# Laser-heated GaAs at 400 K: why does my temperature iteration run away when $k(T)=a/(T-T_k)$?

## Question

I am working on a sub-melt laser anneal of a GaAs wafer held at $T_0$ = 400 K. I treat the wafer as the half-space $z\ge 0$, with $z$ the depth and $r$ the distance from the beam axis. A stationary, continuous beam of power $P$ = 1.0 W falls on it, with intensity proportional to $\exp(-2r^2/w^2)$ and $w$ = 20 µm.

The material parameters are assumed round values, so all results belong to this model of the wafer:

- The thermal conductivity is isotropic and has the form $k(T)=a/(T-T_k)$. The constants $a$ and $T_k$ are fitted to two assumed values, $k_0$ = 30 W/(m K) at $T_0$ and $k_1$ = 7.5 W/(m K) at $T_1$ = 1300 K.
- This law is taken to hold from $T_0$ up to an assumed melting temperature $T_m$ = 1500 K.
- The reflectance has the assumed value $R$ = 0.4 at all temperatures. The remaining power is absorbed at $z=0$.
- The surface loses no heat, the state is steady, and $T\to T_0$ far from the spot.

I want to find:

1. the peak temperature;
2. the temperature profile, and the radius and depth of the region hotter than $T_a$ = 1000 K;
3. the power at which the centre reaches $T_m$;
4. the power tolerance that keeps the peak within ±10 K, and the response of the peak to the substrate temperature.

With the constant conductivity $k_0$ I get a peak of 799 K. I then evaluated $k$ at that temperature and repeated the calculation, which gave 1329 K, and once more, which gave 2035 K. The steps keep growing. Does this mean that there is no steady state below melting?

## Answer

There is a steady state, and its peak is at 1234 K. Your first calculation contains what is needed to find it. If $\theta$ is the steady temperature **rise** computed with the constant conductivity $k_0=k(T_0)$, the true temperature at the same point is

$$T=T_k+(T_0-T_k)\exp\!\left(\frac{\theta}{T_0-T_k}\right).$$

This follows from the Kirchhoff transform, which turns the nonlinear conduction problem into the linear one that you solved.

### Fitting the conductivity

The reciprocal $1/k=(T-T_k)/a$ is a straight line in $T$ with slope $1/a$. The two given points fix it:

$$a=\frac{T_1-T_0}{1/k_1-1/k_0}=9000\ \mathrm{W/m},\qquad T_k=T_0-\frac{a}{k_0}=100\ \mathrm{K}.$$

Since $T_k<T_0$, the conductivity is finite and positive for $T\ge T_0$. Define the temperature scale

$$\Delta=T_0-T_k=\frac{a}{k_0}=300\ \mathrm{K}.$$

### The Kirchhoff transform

The absorbed power is $P_a=(1-R)P$ = 0.600 W. The flux entering the surface, normalised so that its integral over the surface is $P_a$, is

$$q(r)=\frac{2P_a}{\pi w^2}\,e^{-2r^2/w^2}.$$

Fourier's law and energy conservation in the steady state give

$$\nabla\cdot\big[k(T)\nabla T\big]=0,\qquad -k(T)\,\frac{\partial T}{\partial z}\bigg|_{z=0}=q(r),\qquad T\to T_0\ \text{far away}. \tag{1}$$

Introduce a new field with the unit of temperature,

$$\theta=\frac{1}{k_0}\int_{T_0}^{T}k(T')\,dT'. \tag{2}$$

Because $k$ depends on position through $T$ alone, the chain rule gives $k_0\nabla\theta=k(T)\nabla T$. The heat flux is thus the same vector whether it is written with $T$ or with $\theta$, and problem (1) becomes

$$\nabla^2\theta=0,\qquad -k_0\,\frac{\partial\theta}{\partial z}\bigg|_{z=0}=q(r),\qquad \theta\to0\ \text{far away}. \tag{3}$$

This is the problem for the temperature rise in a solid of constant conductivity $k_0$. Its surface condition is linear because $q$ does not depend on $T$, which is where the constant reflectance and the absence of surface losses enter.

Problem (3) has at most one solution. The difference of two solutions is harmonic and has zero normal derivative at the surface, so its mirror image extends it to a harmonic function in all space. That function vanishes at infinity and is therefore zero by the maximum principle.

For the fitted law, the integral in (2) is a logarithm:

$$\theta=\frac{a}{k_0}\int_{T_0}^{T}\frac{dT'}{T'-T_k}=\Delta\,\ln\frac{T-T_k}{T_0-T_k}.$$

Solving for $T$ gives the formula stated at the start:

$$\boxed{T=T_k+\Delta\,e^{\theta/\Delta}} \tag{4}$$

Each finite $\theta$ corresponds to one finite $T>T_k$, so the solution of (3) supplies the solution of (1). At $\theta=0$, equation (4) returns $T_0$. Expanding the exponential gives

$$T-T_0=\theta+\frac{\theta^2}{2\Delta}+\frac{\theta^3}{6\Delta^2}+\dots$$

All terms are positive for $\theta>0$. The linear estimate $T_0+\theta$ is therefore too low at every heated point, and the ratio $\theta/\Delta$ sets the size of the correction.

### The linear solution for the Gaussian beam

A point source of power $dP$ on the otherwise insulated surface sends its heat through hemispheres of area $2\pi\ell^2$, where $\ell$ is the distance from the source. Integrating Fourier's law inward from infinity gives the rise $dP/(2\pi k_0\ell)$. Since (3) is linear, these contributions add:

$$\theta(r,z)=\frac{1}{2\pi k_0}\int\frac{q(r')\,d^2r'}{\ell},\qquad \ell^2=|\mathbf r-\mathbf r'|^2+z^2,$$

where $\mathbf r$ and $\mathbf r'$ are vectors in the surface plane. Write

$$\frac1\ell=\frac{2}{\sqrt\pi}\int_0^\infty e^{-s^2\ell^2}\,ds.$$

The surface integral is now a product of two Gaussian integrals. Completing the square in each gives

$$\int q(r')\,e^{-s^2|\mathbf r-\mathbf r'|^2}\,d^2r'=\frac{P_a}{1+s^2w^2/2}\,\exp\!\left(-\frac{s^2r^2}{1+s^2w^2/2}\right).$$

In the remaining integral over $s$, substitute $sw/\sqrt2=\tan\varphi$. Then $ds/(1+s^2w^2/2)=(\sqrt2/w)\,d\varphi$, and with $\rho=r/w$ and $\zeta=z/w$ the result is

$$\theta=\theta_0\,f(\rho,\zeta),\qquad \theta_0=\frac{P_a}{\sqrt{2\pi}\,k_0w}, \tag{5}$$

$$f(\rho,\zeta)=\frac2\pi\int_0^{\pi/2}\exp\!\left(-2\rho^2\sin^2\varphi-2\zeta^2\tan^2\varphi\right)d\varphi.$$

The integrand equals 1 at $\rho=\zeta=0$ and decreases as either coordinate grows. Hence $f(0,0)=1$, and the centre of the spot is the hottest point.

On the surface, the identity $2\sin^2\varphi=1-\cos2\varphi$ turns the integral into that for the modified Bessel function $I_0$. On the axis, the substitution $t=\tan\varphi$ leads to the complementary error function:

$$f(\rho,0)=e^{-\rho^2}I_0(\rho^2),\qquad f(0,\zeta)=e^{2\zeta^2}\operatorname{erfc}\!\big(\sqrt2\,\zeta\big). \tag{6}$$

To check the prefactor in (5), note that the axial profile has slope $-2\sqrt{2/\pi}$ at $\zeta=0$. The flux entering at the centre is then $2\sqrt{2/\pi}\,k_0\theta_0/w=2P_a/(\pi w^2)$, which equals $q(0)$ as required.

### 1. Peak temperature

The linear rise at the centre is

$$\theta_0=\frac{0.600\ \mathrm{W}}{\sqrt{2\pi}\,\big(30\ \mathrm{W\,m^{-1}K^{-1}}\big)\big(20\ \mu\mathrm{m}\big)}=398.9\ \mathrm{K},$$

which gives your first estimate, $T_0+\theta_0$ = 799 K. The exponent in (4) is the pure number

$$u=\frac{\theta_0}{\Delta}=\frac{(1-R)P}{\sqrt{2\pi}\,a\,w}=1.330, \tag{7}$$

where $k_0\Delta=a$ was used. The peak temperature is

$$T_p=T_k+\Delta\,e^{u}=100\ \mathrm{K}+\big(300\ \mathrm{K}\big)\times3.780=\mathbf{1234\ K}.$$

This is 435 K above the linear estimate and 266 K below $T_m$. The whole field lies between $T_0$ and $T_m$, within the range assumed for the conductivity law.

### Why the iteration diverges

Your procedure replaces $k_0$ in (5) by the conductivity at the previous peak temperature. Starting from $T^{(0)}=T_0$, it reads

$$T^{(n+1)}=T_0+\theta_0\,\frac{k_0}{k(T^{(n)})}=T_0+u\,\big(T^{(n)}-T_k\big).$$

Subtracting two successive equations shows that each step is $u$ times the one before. Here $u>1$, so the steps grow without bound.

The procedure assigns the conductivity of the hottest point to the entire solid, although the heat leaves through cooler material that conducts better. By (2), the constant conductivity that reproduces the peak is the mean over the temperature interval:

$$\bar k=\frac{1}{T_p-T_0}\int_{T_0}^{T_p}k\,dT=\frac{k_0\theta_0}{T_p-T_0}=14.3\ \mathrm{W\,m^{-1}K^{-1}}.$$

It lies between $k(T_p)$ = 7.94 W/(m K) and $k_0$ = 30 W/(m K).

### 2. Profile and annealed region

Combining (4), (5) and (7) gives the whole field:

$$T(r,z)=T_k+\Delta\,\exp\!\big[u\,f(r/w,\,z/w)\big]. \tag{8}$$

With the profiles (6), the temperatures along the surface and down the axis are:

| Distance from centre | Surface, linear (K) | Surface, corrected (K) | Axis, linear (K) | Axis, corrected (K) |
|---|---|---|---|---|
| $0$ | 799 | 1234 | 799 | 1234 |
| $w/2$ | 716 | 959 | 609 | 702 |
| $w$ | 586 | 657 | 534 | 569 |
| $2w$ | 483 | 495 | 475 | 486 |

By (8), the isotherms are the surfaces of constant $f$, as in the linear problem, but they carry different temperatures. The isotherm $T=T_a$ is the surface on which

$$f=\frac1u\ln\frac{T_a-T_k}{\Delta}=0.826.$$

Since $f$ decreases with both coordinates, this isotherm is widest at the surface and deepest on the axis. Solving the two equations (6) numerically for this value of $f$ gives a **radius of 8.97 µm** and a **depth of 2.53 µm**. The linear estimate predicts no such region, because its peak is below $T_a$.

The plot below shows the corrected temperature (8) and the linear estimate $T_0+\theta$ along the surface and down the axis, for $P$ = 1.0 W, $w$ = 20 µm and $T_0$ = 400 K. The correction is largest at the centre, where it lifts the peak from 799 K to 1234 K, and has almost vanished at a distance of $2w$. Only the corrected curves cross $T_a$, at the marked depth and radius of the annealed region.

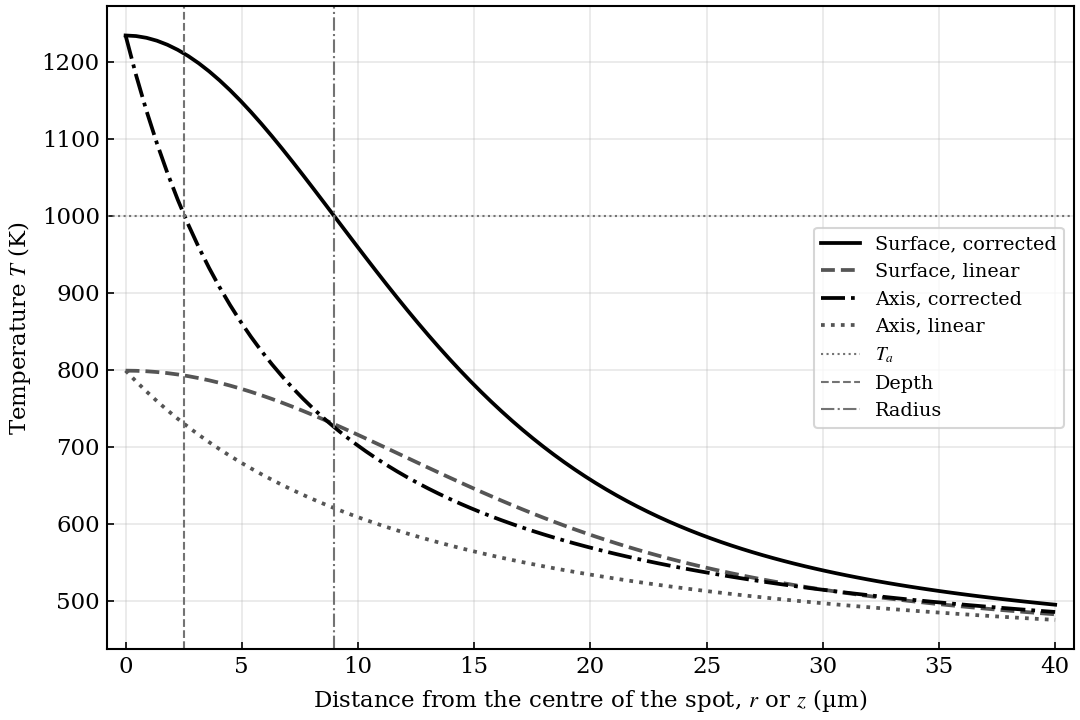

The correction also narrows the hot spot. The true rise falls to half its peak value where $e^{uf}-1=(e^u-1)/2$, that is, where

$$f=\frac1u\ln\frac{1+e^u}{2}=0.655.$$

On the surface this happens at $r$ = 13.8 µm. The linear rise falls to half at $f=1/2$, which is farther out, at $r$ = 18.7 µm.

### 3. Power at which the centre melts

Write the exponent (7) as $u=P/P_*$, with

$$P_*=\frac{\sqrt{2\pi}\,a\,w}{1-R}=0.752\ \mathrm{W}.$$

The peak temperature then depends on the power as

$$T_p=T_k+(T_0-T_k)\,e^{P/P_*}. \tag{9}$$

Setting $T_p=T_m$ gives

$$P_m=P_*\ln\frac{T_m-T_k}{T_0-T_k}=\big(0.752\ \mathrm{W}\big)\ln\frac{1400\ \mathrm{K}}{300\ \mathrm{K}}=\mathbf{1.16\ W}.$$

The beam can be raised by 16 % before the centre melts, and (8) and (9) hold for powers up to this limit. The linear estimate would put the limit at $P_*(T_m-T_0)/\Delta$ = 2.76 W, which is too high by a factor of 2.38.

### 4. Tolerances

Differentiating (9) at fixed $T_0$ gives

$$\frac{\partial T_p}{\partial P}=\frac{\Delta}{P_*}\,e^{u}=\frac{T_p-T_k}{P_*}=1508\ \mathrm{K/W}.$$

The linear estimate has the slope $\Delta/P_*$ = 399 K/W, so the true peak is more sensitive to power by the factor $e^u$ = 3.78.

For a permitted excursion $\delta T$ = 10 K, inverting (9) at $T_p\pm\delta T$ gives the fractional limits on the power:

$$\frac{\delta P_\pm}{P}=\frac1u\ln\!\left(1\pm\frac{\delta T}{T_p-T_k}\right).$$

The power may **rise by 0.660 %** or **fall by 0.666 %**.

Finally, $P_*$ contains $a$ but not $T_0$. With the conductivity law and the power held fixed, (9) is therefore linear in the substrate temperature:

$$\frac{\partial T_p}{\partial T_0}=e^{u}=3.78.$$

Each kelvin of substrate drift moves the peak by 3.78 K. At constant power, keeping the peak within ±10 K requires holding the substrate within $\pm\,\delta T\,e^{-u}$, which is **±2.6 K**.